Orthonormal block states in the DMRG eigenproblem

A matrix product state has coefficients ψ(n₁,…,n_L) = A₁^(n₁)⋯A_L^(n_L), where each n runs over the four occupations of a spatial orbital. It is invariant under A_k → X_(k−1)⁻¹A_kX_k for invertible X_k with X₀ = X_L = 1. We fix the electron number and spin projection; bond states carry definite values of both, and all matrices acting on a bond conserve them.

Where the assumption enters

The density matrix renormalization group (DMRG) assumes the gauge Σₙ Aⁿ†Aⁿ = 1 for tensors left of a centre and Σₙ BⁿBⁿ† = 1 for those to its right. By induction from the ends, the block states on both sides are orthonormal. The squared norm is then Σₙ Tr Mⁿ†Mⁿ = M†M, with the centre tensor M read as a vector. Stationarity of M†H_eff M/M†M gives

H_eff M = EM.  (1)

With both adjoining bonds of dimension D, its size before symmetry restrictions is 4D² for one centre site and 16D² for two. Since H_eff is the Hamiltonian projected on an orthonormal set, its lowest eigenvalue E is at least the full configuration interaction energy E_FCI.

Dropping it

Let the tensor Ã just left of the centre obey

Σₙ Ãⁿ†Ãⁿ = G = 1 + εS,

with S Hermitian, G positive definite and ε small. Then Ã = AX, where X = G^(1/2) and A is orthonormal. Letting X act on the left index of the new centre tensor M̃, stationarity gives

XH_eff X M̃ = E G M̃.

Substituting M = XM̃ recovers (1), so this generalized problem has the same spectrum. An error arises if G is omitted and XH_eff X M̃ = λM̃ is solved. The same substitution now yields

H_eff M = λG⁻¹M.

Let (1) have orthonormal eigenvectors |m⟩ with energies E_m and a nondegenerate ground state |0⟩. Insert G⁻¹ = 1 − εS + …, λ = E + ελ₁ + … and M = |0⟩ + εM₁ + …, with M₁ orthogonal to |0⟩. At first order,

(H_eff − E)M₁ = (λ₁ − ES)|0⟩.

Projection on |0⟩ gives the first correction,

λ − E = εEs + O(ε²),  s = ⟨0|S|0⟩.  (2)

It can have either sign and depends on the zero of energy. Projection on the other states gives ⟨m|M₁⟩ = −E⟨m|S|0⟩/(E_m − E). The energy expectation value E_ψ of the resulting state therefore obeys

E_ψ − E = ε²E² Σ_(m≠0) |⟨m|S|0⟩|²/(E_m − E) + O(ε³).  (3)

The Hubbard dimer

Take two electrons of opposite spin, hopping t and on-site repulsion U. The covalent states |↑,↓⟩ and |↓,↑⟩ have diagonal energy 0, the ionic states |↑↓,0⟩ and |0,↑↓⟩ have U. With up-spin creation operators ordered first, every covalent–ionic matrix element is −t.

Put the centre on site 2. Each state of site 1 has one partner there, so H_eff is D × D. For D = 4 it is the full Hamiltonian. For D = 2 keep ↑ and ↑↓ on site 1, leaving |↑,↓⟩ and |↑↓,0⟩. Let S project on the bond state ↑↓, whose squared norm becomes 1 + ε. Diagonalization gives, for both D = 2 and D = 4,

E = (U − R)/2,  s = (1 − U/R)/D,  R = √(U² + D²t²).

Assume the model values t = 1 eV, U = 4 eV and ε = 0.01.

| Quantity | D = 2 | D = 4 |
|---|---|---|
| E (eV) | −0.236 | −0.828 |
| s | 0.0528 | 0.0732 |
| λ − E from (2) (meV) | −0.125 | −0.607 |
| λ − E by diagonalization (meV) | −0.124 | −0.602 |
| E_ψ − E from (3) (meV) | 6.23 × 10⁻⁵ | 9.00 × 10⁻⁴ |

At D = 2 the truncation error E − E_FCI = 0.592 eV exceeds the downward shift, and λ stays above E_FCI. At D = 4, where E = E_FCI, the shift puts λ below E_FCI. The expectation value E_ψ remains above E_FCI in both cases.

Compared with the expectation value E_ψ, the eigenvalue λ departs from E_FCI much faster as ε is varied, here for D = 4, t = 1 eV and U = 4 eV. The eigenvalue crosses E_FCI at ε = 0 with slope Es and lies below it for ε > 0, whereas E_ψ only touches E_FCI there and lies above it on both sides. The expansions (2) and (3) follow the results of diagonalization at small |ε| and deviate as |ε| grows.

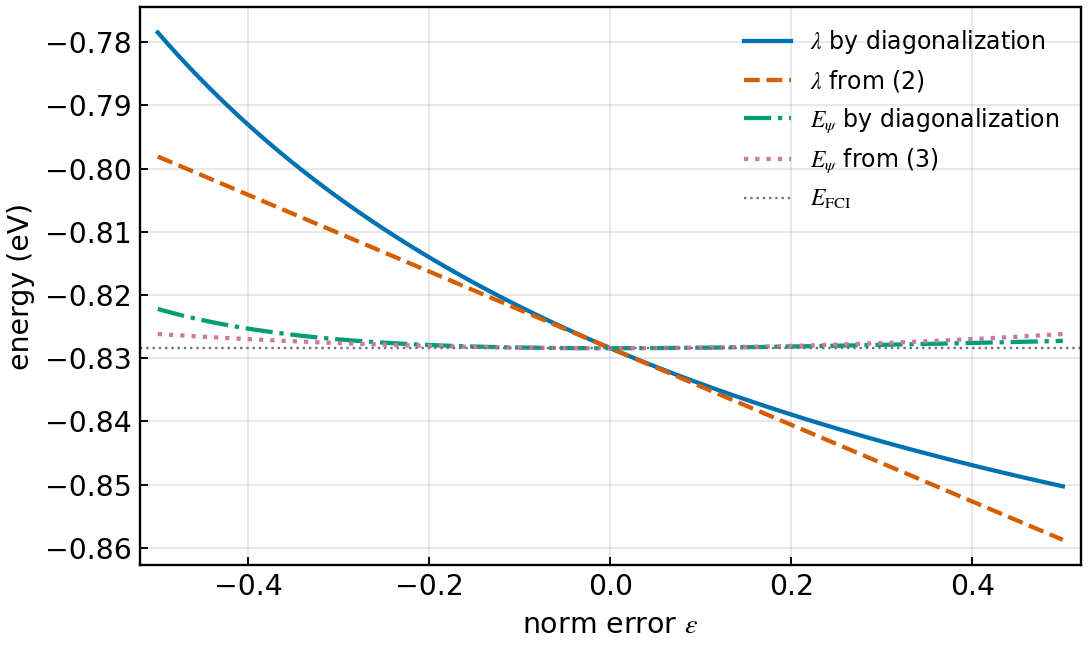

